# Double spectral function of a two-Yukawa model atom with the nuclear charge of silicon

## Problem

An electron of energy $E=$ 1000 eV scatters from a fixed centre with the nuclear charge number of silicon, $Z=$ 14. The motion is non-relativistic and spin is ignored. The model potential is

$$V(r)=-\frac{Ze^2}{4\pi\varepsilon_0 r}\left(w_1e^{-\mu_1r}+w_2e^{-\mu_2r}\right),$$

with assumed weights $w_1=$ 0.6, $w_2=$ 0.4 and assumed screening constants $\mu_1=$ 10 Å⁻¹, $\mu_2=$ 2.5 Å⁻¹.

**Conventions.** The wave function behaves as $e^{i\mathbf k\cdot\mathbf r}+f\,e^{ikr}/r$ at large $r$. The variables are $s=k^2$ and $t=-q^2=-2s(1-z)$, with $\hbar\mathbf q$ the momentum transfer and $z$ the cosine of the scattering angle. Let $f_n$ be the part of $f$ of order $n$ in $V$. For $n\ge2$ the Mandelstam representation is taken as a premise at each order:

$$f_n(s,t)=\frac1{\pi^2}\iint\frac{\rho_n(s',t')\,ds'\,dt'}{(s'-s)(t'-t)}.$$

At the given energy and $t=$ 200 Å⁻², find

1. $\rho_2(s,t)$;
2. the highest order $n$ that can contribute to the double spectral function.

## Solution

### Formula

Write $U=2m_eV/\hbar^2=\sum_i g_ie^{-\mu_ir}/r$. Then $\rho_2=\sum_{i,j}\rho_{ij}$, where

$$\rho_{ij}=\frac{\pi g_ig_j}{2\sqrt s\,\sqrt{(t-c_{ij})^2-d_{ij}^2}}\quad\text{for } t>t_{ij}=c_{ij}+d_{ij},$$

and $\rho_{ij}=0$ for $t<t_{ij}$. Here

$$c_{ij}=\mu_i^2+\mu_j^2+\frac{\mu_i^2\mu_j^2}{2s},\qquad d_{ij}=2\mu_i\mu_j\sqrt{\left(1+\frac{\mu_i^2}{4s}\right)\left(1+\frac{\mu_j^2}{4s}\right)}.$$

For a single Yukawa term, $c=d$, and the formula becomes $\rho_2=\pi g^2/\left(2\sqrt{st(t-t_0)}\right)$ with $t_0=4\mu^2+\mu^4/s$.

### Proof

The Born amplitude is

$$f_1=-\sum_i\frac{g_i}{\mu_i^2-t}=-\sum_i\frac{g_i}{2s(z_i-z)},\qquad z_i=1+\frac{\mu_i^2}{2s}.$$

It is real, so unitarity at second order reads

$$\operatorname{Im}f_2=\frac{k}{4\pi}\int d\Omega\,f_1f_1=\sum_{i,j}\frac{g_ig_j}{16\pi k^3}J_{ij},\qquad J_{ij}=\int\frac{d\Omega}{(z_i-\mathbf n\cdot\mathbf n_1)(z_j-\mathbf n\cdot\mathbf n_2)},$$

where $\mathbf n_1\cdot\mathbf n_2=z$. Use $1/(AB)=\int_0^\infty dw/(wA+B)^2$ and then integrate over $\mathbf n$:

$$J_{ij}=4\pi\int_0^\infty\frac{dw}{aw^2+b+2w(z_iz_j-z)},\qquad a=z_i^2-1,\quad b=z_j^2-1.$$

The substitution $w=\sqrt{b/a}\,e^y$ gives an integrand even in $y$:

$$J_{ij}=4\pi\int_0^\infty\frac{dy}{z_iz_j+\sqrt{ab}\cosh y-z}.$$

Since $2s(z_iz_j-1)=c_{ij}$ and $2s\sqrt{ab}=d_{ij}$, put $t'=c_{ij}+d_{ij}\cosh y$. Then $dy=dt'/\sqrt{(t'-c_{ij})^2-d_{ij}^2}$, and

$$\operatorname{Im}f_2=\sum_{i,j}\frac{g_ig_j}{2\sqrt s}\int_{t_{ij}}^\infty\frac{dt'}{(t'-t)\sqrt{(t'-c_{ij})^2-d_{ij}^2}}.$$

The Mandelstam representation gives $\operatorname{Im}f_2=\pi^{-1}\int\rho_2\,dt'/(t'-t)$. Equating the discontinuities across the cut in $t$ gives the stated $\rho_{ij}$.

**Higher orders.** Both square-root factors in $d_{ij}$ exceed 1, so $t_{ij}>(\mu_i+\mu_j)^2$. At order $n$, unitarity combines $f_m^*$ with $f_{n-m}$. Let $\mu$ be the smallest screening constant, and suppose that the singularities of $f_m$ in $t$ start no lower than $(m\mu)^2$ for every $m<n$. This holds for the Born poles. The same angular integral, with $\mu_i,\mu_j$ replaced by the square roots of the two singular positions, puts the onset of $\rho_n$ above $(m\mu+(n-m)\mu)^2=(n\mu)^2$. By induction this holds for all $n\ge2$.

### Numbers

The energy gives $s=2m_eE/\hbar^2=$ 262 Å⁻² and $k=$ 16.2 Å⁻¹. The strengths $g_i=-m_eZe^2w_i/(2\pi\varepsilon_0\hbar^2)$ are $g_1=$ −31.7 Å⁻¹ and $g_2=$ −21.2 Å⁻¹.

| Pair | $c_{ij}$ (Å⁻²) | $d_{ij}$ (Å⁻²) | $t_{ij}$ (Å⁻²) | $\rho_{ij}$ (Å) |
|---|---|---|---|---|
| 1,1 | 219 | 219 | 438 | 0 |
| 1,2 | 107 | 52.5 | 160 | 0.855 |
| 2,2 | 12.6 | 12.6 | 25.1 | 0.232 |

The pair 1,1 is closed because $t<t_{11}$. The mixed pair counts twice. The units are Å⁻² from $g_ig_j$, divided by Å⁻¹ from $\sqrt s$ and Å⁻² from the remaining root, which leaves Å.

The energy $E$ is varied in the plot of the thresholds $t_{ij}$, with $\mu_1=$ 10 Å⁻¹ and $\mu_2=$ 2.5 Å⁻¹ held fixed; each $\rho_{ij}$ is non-zero only above its curve. All three thresholds fall as $E$ grows. Along the line $t=$ 200 Å⁻², the pair 2,2 is open over the whole range shown, the mixed pair opens where $t_{12}$ drops below the line, and the pair 1,1 stays closed.

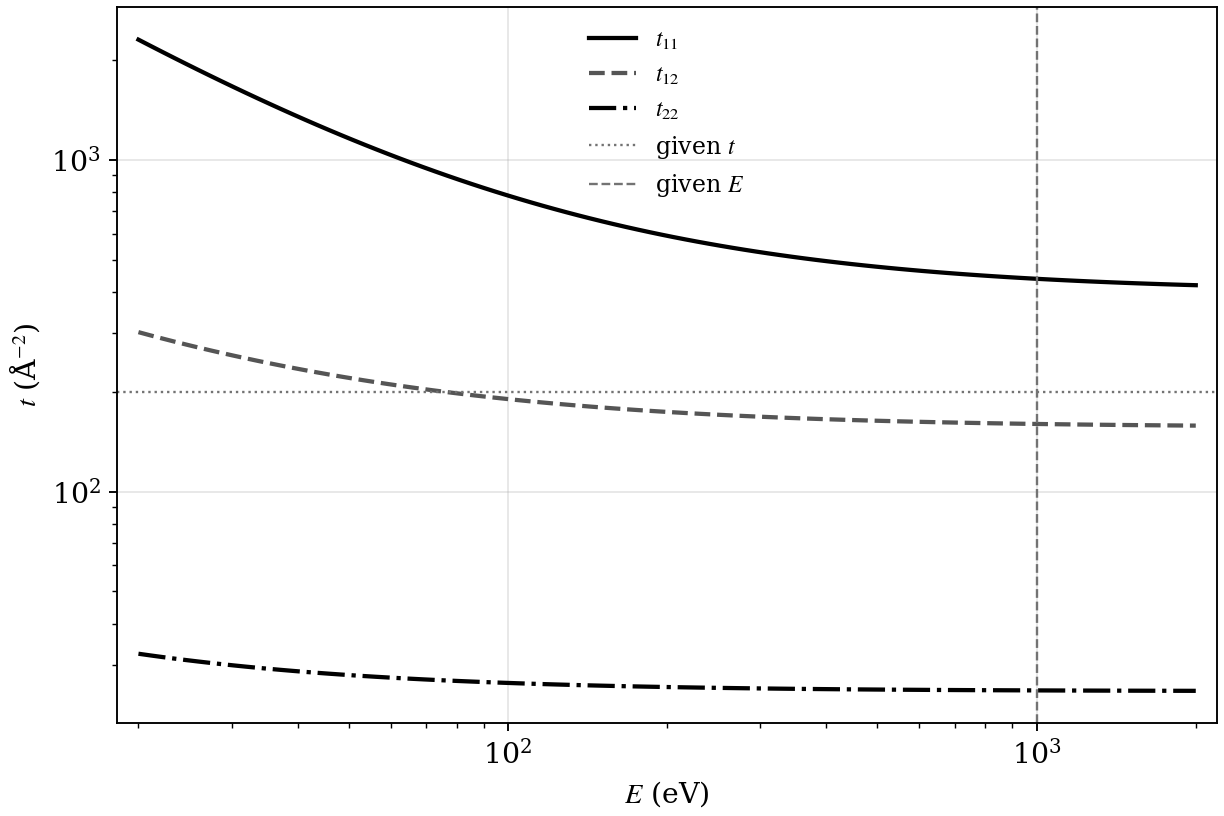

1. $\rho_2=2\rho_{12}+\rho_{22}=$ **1.94 Å**.

2. Order $n$ requires $n\mu_2<\sqrt t$. With $\sqrt t/\mu_2=$ 5.66, the highest order that can contribute is **$n=$ 5**. At this $t$ the double spectral function of the model is therefore a finite sum, from $\rho_2$ up to that order.